A nucleus moves slowly from left to right along the coordinate $R$ and stays on the lower of two coupled electronic states. The model has two displaced parabolas of equal curvature, with a constant coupling $C$ between them. Turning the two diabatic states by a constant angle $\theta$ creates no derivative coupling, so both bases below are strictly diabatic. Each panel splits the same adiabatic energy into a part from the diagonal elements of the potential matrix $W$ and a part from $W_{12}$, with the mean diabatic energy $S$ as zero.

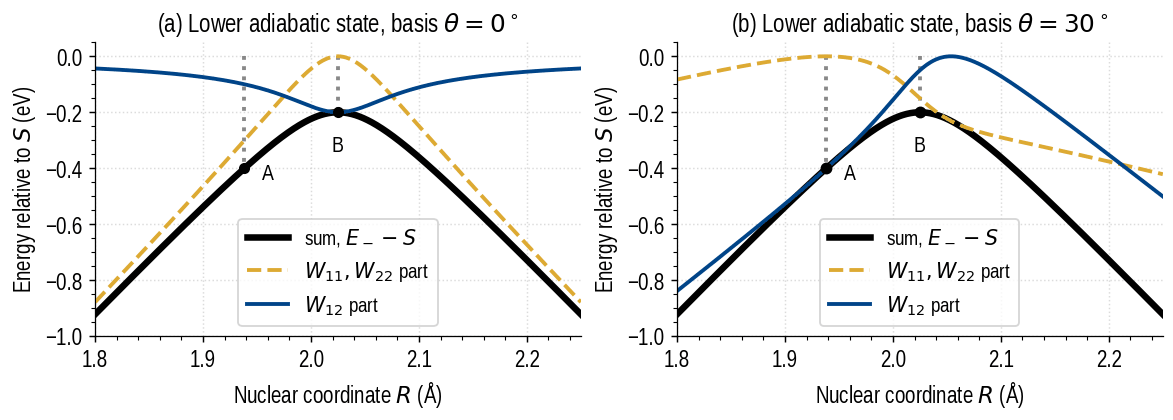

**Claim.** Let the yellow curve touch zero at $R_y$ and the blue curve at $R_b$, and let $R_c$ be the position of the smallest adiabatic gap. Then, in every basis where both points exist,

$$(R_c-R_y)(R_b-R_c)=\left(\frac{C}{g}\right)^2,$$

where $2g$ is the slope difference of the unrotated diabatic curves.

**Proof.** In the unrotated basis, half the diabatic energy difference and the coupling form the vector $\mathbf d=(g(R-R_c),\,C)$. As the nucleus advances, the tip of $\mathbf d$ runs along a straight line. Rotating the states by $\theta$ only turns the axes, by $2\theta$. With components $\tilde D,\tilde C$ on the new axes, the lower state has

$$E_--S=-|\mathbf d|=-\frac{\tilde D^2}{|\mathbf d|}-\frac{\tilde C^2}{|\mathbf d|},$$

the yellow and blue parts. At $R_y$ the vector lies along the $\tilde C$ axis, at $R_b$ along the $\tilde D$ axis. The two vectors are therefore perpendicular:

$$g^2(R_y-R_c)(R_b-R_c)+C^2=0. \qquad\blacksquare$$

**Test.** In (b), yellow's zero at A fixes the basis, and the black curve then predicts where blue must touch zero. The depth of black at B is $C=0.20$ eV. At A it is 0.40 eV, so

$$g^2(R_c-R_y)^2=0.40^2-0.20^2=0.12\ \text{eV}^2.$$

Dividing the claim by $(R_c-R_y)^2$ gives

$$\frac{R_b-R_c}{R_c-R_y}=\frac{0.20^2}{0.12}=\frac13 .$$

After passing B, the nucleus should thus go another third of the distance A–B before the blue curve reaches its top. Measured along the axis of (b), it does. Directly below that top, yellow must carry the whole energy, and there it meets black.

Between A and this point $\mathbf d$ has made a quarter turn and the electronic state half of that, 45°: from an equal mixture of the two rotated diabatic states to one of them alone. In (a) the partner point has moved off to infinity, and blue only decays towards zero.

The product also holds a quantity that no choice of $\theta$ can alter. At B, $\mathbf d$ turns at the rate $g/C$ per unit length and the electronic state at half that rate, so the peak derivative coupling between the adiabatic states is

$$\tau_{\max}=\frac{g}{2C}=\frac{1}{2\sqrt{(R_c-R_y)(R_b-R_c)}} .$$

The two distances read from (b) give about 10 Å⁻¹.